# Flexural heat in a silicon membrane: limits and crossovers

**Premises.** Take a stress-free, isotropic continuum plate of thickness $h$ with free faces. Count its lowest antisymmetric Lamb branch $\omega(q)$ alone, assumed to rise monotonically. $C$ is heat capacity per area. $G$ is ballistic conductance per width between ideal reservoirs, with unit transmission and a small temperature difference.

With $F(x)=x^2/[4\sinh^2(x/2)]$ and $x=\hbar\omega/k_BT$,

$$C=\frac{k_B}{2\pi}\int_0^\infty qF\,dq,\qquad G=\frac{k_B}{2\pi^2}\int_0^\infty qF\,d\omega .$$

The second prefactor contains $\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2$.

## 1. Dimensions first

Let $c_T,c_L$ be the transverse and longitudinal bulk speeds and $r=c_T^2/c_L^2<1$. At long wavelength

$$\omega=Aq^2,\qquad A=h\,c_T\sqrt{(1-r)/3}.$$

**Predict:** which powers of $T$ can $C$ and $G$ have?

$A$ has units m²/s and $k_BT/\hbar$ has units 1/s. Hence $C\propto k_B(k_BT/\hbar)/A$ and $G\propto k_B(k_BT/\hbar)^{3/2}/\sqrt A$. The density of states is constant, $1/(4\pi A)$, and $\int_0^\infty x^{s-2}F\,dx$ with $s$ replaced by $s+2$ reads $\int_0^\infty x^sF\,dx=\Gamma(s+3)\zeta(s+2)$. Setting $s=0$ and $s=1/2$ gives

$$C_0=\frac{\pi k_B^2T}{12\hbar A},\qquad G_0=\frac{k_B(k_BT/\hbar)^{3/2}}{2\pi^2\sqrt A}\,\Gamma(\tfrac72)\zeta(\tfrac52).$$

Thickness adds one group, $t=h^2k_BT/(\hbar A)\propto hT/c_T$. Small $t$ means cold, thin or stiff.

## 2. Small $t$

Set $\kappa=qh/2$, $w=\omega h/(2c_T)$, $S^2=\kappa^2-w^2$, $P^2=\kappa^2-rw^2$. The Lamb equation is

$$4\kappa^2PS\tanh S=(\kappa^2+S^2)^2\tanh P.$$

Expanding $\tanh$ and dividing by $w^2P$,

$$\tfrac43(1-r)\kappa^2(\kappa^2-w^2)(1-\tfrac45\kappa^2)\simeq w^2(1-\tfrac13\kappa^2),$$

$$\omega\simeq Aq^2(1-bh^2q^2),\qquad b=\frac{27-20r}{120}>0.$$

**Predict:** does this raise or lower $C$ and $G$?

Inversion gives $q^2\simeq(\omega/A)(1+bh^2\omega/A)$: more states at low frequency, so both rise:

$$\frac{C}{C_0}\simeq1+\frac{36\zeta(3)}{\pi^2}bt,\qquad \frac{G}{G_0}\simeq1+\frac{7\zeta(7/2)}{4\zeta(5/2)}bt.$$

## 3. Large $t$

For $\kappa\gg1$ both $\tanh$ factors approach 1 exponentially, leaving the Rayleigh wave $\omega=c_Rq$:

$$C_R=\frac{3\zeta(3)k_B^3T^2}{\pi\hbar^2c_R^2},\qquad G_R=\frac{3\zeta(3)k_B^3T^2}{\pi^2\hbar^2c_R}.$$

**Predict:** what remains of the bending region?

There $x\ll1$ and $F\simeq1-x^2/12$. Subtracting the Rayleigh integrals, with one integration by parts for $G$,

$$C-C_R\simeq\frac{\hbar^2}{24\pi k_BT^2}\int_0^\infty q(c_R^2q^2-\omega^2)\,dq,$$

$$G-G_R\simeq\frac{k_B}{2\pi^2}\int_0^\infty(c_Rq-\omega)\,dq.$$

The relative corrections fall as $t^{-4}$ and $t^{-2}$.

The scaled frequency $w=\omega h/(2c_T)$ of the lowest antisymmetric branch is plotted against $\kappa=qh/2$, together with its two limiting laws, for the silicon value $r=$ 0.361 from the moduli in section 4. The full branch follows the bending law at small $\kappa$ and the Rayleigh line at large $\kappa$. It runs visibly below both around their crossing at $\kappa=$ 0.99.

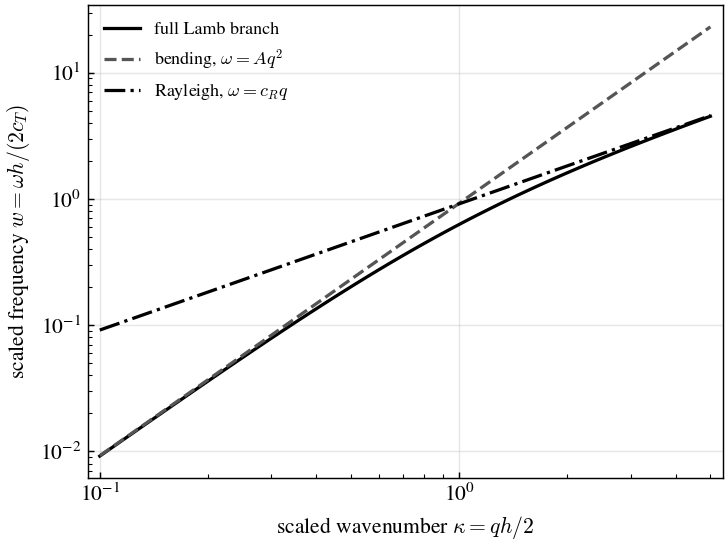

## 4. Crossovers and numbers

Equating the leading laws,

$$k_BT_C=\frac{\pi^2\hbar c_R^2}{36\zeta(3)A},\qquad k_BT_G=\left[\frac{\Gamma(7/2)\zeta(5/2)}{6\zeta(3)}\right]^2\frac{\hbar c_R^2}{A}.$$

Both scale as $1/h$.

The model plate has $h=$ 10 nm, an assumed density $\rho=$ 2300 kg/m³, and Voigt-averaged moduli $\rho c_T^2=(C_{11}-C_{12}+3C_{44})/5$ and $\rho c_L^2=(3C_{11}+2C_{12}+4C_{44})/5$. The compiled silicon values (Oses 2018) are $C_{11}=$ 165.64, $C_{12}=$ 63.94 and $C_{44}=$ 79.51 GPa.

| Model quantity | Value |
|---|---|
| $A$ | 2.51 × 10⁻⁵ m²/s |
| $C_0$ at 0.1 K | 1.88 × 10⁻⁹ J/(m² K) |
| $G_0$ at 0.1 K | 9.32 × 10⁻⁷ W/(m K) |
| First correction to $C_0$ | 3.77 % |
| First correction to $G_0$ | 1.26 % |
| $T_C$ | 1.72 K |
| $T_G$ | 2.87 K |

**Predict:** halve $h$ at fixed $T$ in the small-$t$ regime. $C_0$ doubles, $G_0$ grows by $\sqrt2$, and both first corrections halve.